# Appendix: Residual error of an averaging duty-cycle correction loop

A two-way interleaved converter takes one sample on each rising and one on each falling edge of a clock of period $T$. The samples are evenly spaced when the clock is high for half of each period. The six problems below find how closely a loop that compares the averaged clock with half the supply can enforce this condition, and what the remaining error does to the sampled signal.

**Conventions.** The clock swings between $0$ and $V_{DD}$. Its duty $D$ is the fraction of the period between the rising and the following falling crossing of $V_{DD}/2$, and the duty error is $d = D - \tfrac12$. Without correction the error is $d_0$. Rising crossings are spaced by $T$, free of jitter; the correction moves the falling crossings. The constants $k$, $A$ and $V_{DD}$ are positive, while $d_0$ and the offset $V_{os}$ may have either sign.

## Problem 1. What the average measures

The clock rises linearly in a time $t_r$, stays at $V_{DD}$ for a time $w$, falls linearly in a time $t_f$, and stays at $0$ for the rest of the period. Find its average $\bar V$ in terms of $D$.

**Solution.** The area under one period consists of two triangles and a rectangle:

$$\bar V T = \tfrac12 V_{DD}t_r + V_{DD}w + \tfrac12 V_{DD}t_f .$$

A linear edge crosses $V_{DD}/2$ at its midpoint. The time between the two crossings is therefore

$$DT = \tfrac12 t_r + w + \tfrac12 t_f .$$

Dividing the first equation by $T$ and inserting the second gives

$$\bar V = V_{DD}D = \frac{V_{DD}}{2} + V_{DD}\,d .$$

The edge times have dropped out, even if $t_r \neq t_f$. The difference between the average and half the supply is the duty error multiplied by $V_{DD}$.

## Problem 2. The closed loop

An amplifier of gain $A$ compares $\bar V$ with $V_{DD}/2$. Its input offset $V_{os}$ is defined as the excess of $\bar V$ over $V_{DD}/2$ at which the output is zero. The output, counted from its rest value, is

$$v_c = A\left(\bar V - \frac{V_{DD}}{2} - V_{os}\right).$$

A duty adjuster lowers the duty by $k$ per volt of $v_c$, so that $d = d_0 - k v_c$. Both blocks are linear. Find the steady error $d$ and its limit at high gain.

**Solution.** By Problem 1, $\bar V - V_{DD}/2 = V_{DD}d$. Insertion into the adjuster equation gives

$$d = d_0 - kA\left(V_{DD}d - V_{os}\right).$$

Collecting the terms in $d$ on the left,

$$d\,(1 + kAV_{DD}) = d_0 + kAV_{os},$$

and hence

$$\boxed{\,d = \frac{d_0 + kAV_{os}}{1 + kAV_{DD}}\,}$$

For $A \to \infty$ at fixed $k$ and $V_{DD}$, the terms proportional to $A$ dominate numerator and denominator, and

$$d \to \frac{V_{os}}{V_{DD}} .$$

The limit can also be read from the amplifier input. A finite correction $d_0 - d$ needs the finite output $v_c = (d_0-d)/k$, so the input $v_c/A$ tends to zero. The average then settles at $V_{DD}/2 + V_{os}$, which the loop cannot tell from a correct average.

## Problem 3. Two errors, two weights

Write $K = kAV_{DD}$ for the loop gain and $v = V_{os}/V_{DD}$ for the relative offset. (a) Separate the contributions of $d_0$ and $v$. (b) Find when the loop reduces the magnitude of the error. (c) For $d_0$ and $v$ positive, find the loop gain that brings the error down to a prescribed $d_m$ with $v < d_m < d_0$.

**Solution.** (a) Since $kAV_{os} = Kv$, the boxed result becomes

$$d = \frac{1}{1+K}\,d_0 + \frac{K}{1+K}\,v = v + \frac{d_0 - v}{1+K} .$$

The two weights are positive and add up to 1, so $d$ is a weighted mean of $d_0$ and $v$. Raising $K$ moves weight from the initial error to the offset. It suppresses the first and lets the second through.

If the signs of $d_0$ and $V_{os}$ are unknown, the triangle inequality gives the bound

$$|d| \le \frac{|d_0| + K|v|}{1+K},$$

which is reached when the signs agree. When they are opposite, the two contributions subtract, and they cancel at $K = |d_0|/|v|$.

(b) If $|v| < |d_0|$, the bound in (a) is smaller than $|d_0|$, and the loop reduces the error for either combination of signs. If $|v| > |d_0|$ and the signs agree, the weighted mean is larger in magnitude than $d_0$: the loop then makes the clock worse.

(c) Setting $d = d_m$ gives $d_0 + Kv = d_m + Kd_m$, so that

$$K_m = \frac{d_0 - d_m}{d_m - v}, \qquad A_m = \frac{K_m}{kV_{DD}} .$$

The required gain diverges as $d_m$ approaches $v$ from above. For $d_0 > v$ the error stays above $v$ at every finite gain, so a target at or below $v$ calls for a smaller offset.

## Problem 4. Reaching the steady state

The average is formed by a running filter that is updated once per period. With $u_n$ the filter output minus $V_{DD}/2$ and $d[n]$ the duty error in period $n$,

$$u_{n+1} = (1-\alpha)u_n + \alpha V_{DD}\,d[n], \qquad d[n] = d_0 - kA(u_n - V_{os}),$$

where $0 < \alpha < 1$. The loop starts with $u_0 = V_{os}$, so the amplifier output is zero and $d[0] = d_0$. Find $d[n]$ and the condition for convergence.

**Solution.** The second equation, solved for the filter output, reads $kAu_n = d_0 + kAV_{os} - d[n]$. Multiply the first equation by $kA$ and insert this relation for both $n$ and $n+1$:

$$d_0 + kAV_{os} - d[n+1] = (1-\alpha)\left(d_0 + kAV_{os} - d[n]\right) + \alpha K d[n] .$$

Solving for $d[n+1]$,

$$d[n+1] = \left[1 - \alpha(1+K)\right]d[n] + \alpha\left(d_0 + kAV_{os}\right).$$

Setting $d[n+1] = d[n] = d$ returns the boxed result of Problem 2. Subtracting this steady state from the recurrence leaves a geometric sequence:

$$d[n] - d = r^n\,(d_0 - d), \qquad r = 1 - \alpha(1+K) .$$

For $d_0 \neq d$ the sequence converges when $|r| < 1$, which means

$$\alpha(1+K) < 2 .$$

For $0 < r < 1$ the approach is monotonic, and the deviation has shrunk to a fraction $\varepsilon$ of its initial value after the smallest integer $n$ with

$$n \ge \frac{\ln\varepsilon}{\ln r} .$$

At fixed $\alpha$ the loop gain must stay below $2/\alpha - 1$. The high-gain limit of Problem 2 can therefore be approached in this loop if $\alpha$ is lowered along with the rise of $K$, that is, if the average extends over more periods.

## Problem 5. From duty error to image tone

The converter samples $x(t) = \cos\omega t$, with $\omega = 2\pi f_{in}$, at the crossings of $V_{DD}/2$. The input frequency satisfies $0 < f_{in} < 1/T$ and $f_{in} \neq 1/(2T)$. The duty error $d$ is constant, with $|d| < \tfrac12$. Find the frequency and relative amplitude of the unwanted tone.

**Solution.** Number the samples so that even $n$ belongs to rising and odd $n$ to falling crossings. A falling crossing comes $(\tfrac12 + d)T$ after the preceding rising one. With $\delta = dT$, the sampling times are

$$t_n = \frac{nT}{2} + \frac{\delta}{2} - (-1)^n\frac{\delta}{2} .$$

The constant $\delta/2$ delays all samples alike; the alternating term is the timing error. Let $\theta_n = \omega(nT/2 + \delta/2)$. The addition theorem for the cosine gives

$$x(t_n) = \cos\frac{\omega\delta}{2}\,\cos\theta_n + (-1)^n\sin\frac{\omega\delta}{2}\,\sin\theta_n .$$

The first term is the wanted tone. In the second, the factor $(-1)^n$ shifts the phase by $\pi n = (2\pi/T)(nT/2)$:

$$(-1)^n\sin\theta_n = -\sin\left[\left(\frac{2\pi}{T} - \omega\right)\frac{nT}{2} - \frac{\omega\delta}{2}\right].$$

This is an image tone at the frequency $1/T - f_{in}$, which differs from $f_{in}$ by the premise $f_{in} \neq 1/(2T)$. The ratio of its amplitude to that of the wanted tone is

$$\rho = \tan\left(\pi f_{in}|d|T\right), \qquad L = 20\log_{10}\rho\ \text{dB} .$$

The premises keep the argument below $\pi/2$. Within this range $\rho$ increases with both the input frequency and the duty error.

## Problem 6. A converter clock at 1 GHz

A two-way interleaved converter runs from a clock of 1 GHz and 1.0 V and samples a tone at 0.4 GHz. For the model loop, assume an initial duty error of 5 %, an adjuster constant $k$ of 0.2 per volt, an amplifier gain of 100, an offset of 2 mV and a filter constant $\alpha$ of 0.01. The amplifier is assumed linear for $|v_c| < V_{DD}/2$. The initial error and the offset have the same sign, the worst case of Problem 3.

(a) Find the residual error and the two sampling intervals. (b) Find the settling time to 1 % of the initial deviation. (c) Find the gain that limits the displacement $dT$ of the falling edge to 2.5 ps. (d) Compare the image tones.

**Solution.** (a) The loop gain is $K = kAV_{DD} =$ 20. The boxed result gives

$$d = \frac{d_0 + kAV_{os}}{1+K},$$

which equals 0.429 %. Of this, $d_0/(1+K)$ contributes 0.238 % and the offset term 0.190 %.

The period is 1000 ps, so the falling edge is displaced by 4.29 ps. The sampling intervals alternate between 504.3 ps and 495.7 ps.

The control voltage needed is $v_c = (d_0-d)/k$, or 0.229 V. It lies within the assumed linear range.

(b) The factor per period is $r = 1 - \alpha(1+K) =$ 0.790. It lies between 0 and 1, so the approach is monotonic and the control voltage does not overshoot. The condition of Problem 4 is first met after 20 periods, or 20 ns.

(c) The permitted displacement corresponds to $d_m =$ 0.250 %. This is above the relative offset $v =$ 0.200 %, so a finite gain suffices. Problem 3 gives

$$K_m = \frac{d_0-d_m}{d_m-v},$$

with the value 95, and the amplifier gain must be at least 475. With the same filter constant, $\alpha(1+K_m)$ is 0.960, which satisfies the convergence condition.

(d) The image lies at $1/T - f_{in}$, or 0.600 GHz. Problem 5 gives its level relative to the wanted tone:

| Loop | Duty error (%) | Edge displacement (ps) | Image level (dB) |
|---|---:|---:|---:|
| No correction | 5 | 50 | -24.0 |
| Gain from (a) | 0.429 | 4.29 | -45.4 |
| Gain from (c) | 0.250 | 2.50 | -50.1 |
| High-gain limit | 0.200 | 2 | -52.0 |

The last row presupposes that $\alpha$ is lowered with rising gain, as Problem 4 requires. The step from the gain in (c) to the limit lowers the image by 1.9 dB. A lower floor for this clock requires a smaller $V_{os}/V_{DD}$, because in the limit the edge displacement is

$$dT \to \frac{V_{os}}{V_{DD}}\,T,$$

which contains neither the initial error nor the adjuster constant.

With an offset of 2 mV the steady duty error levels off at $V_{os}/V_{DD}$ as the amplifier gain rises, whereas without an offset it keeps falling. Both curves are drawn for an initial error of 5 %, an adjuster constant of 0.2 per volt and a supply of 1.0 V, with $\alpha$ lowered wherever convergence requires it.

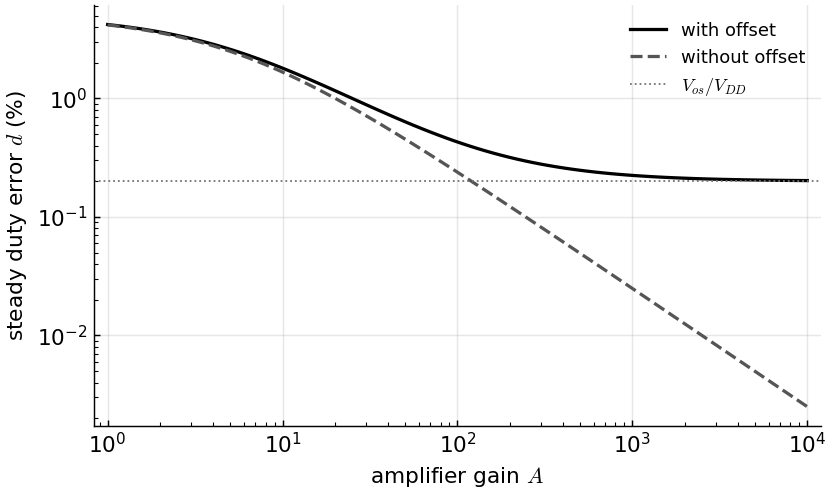

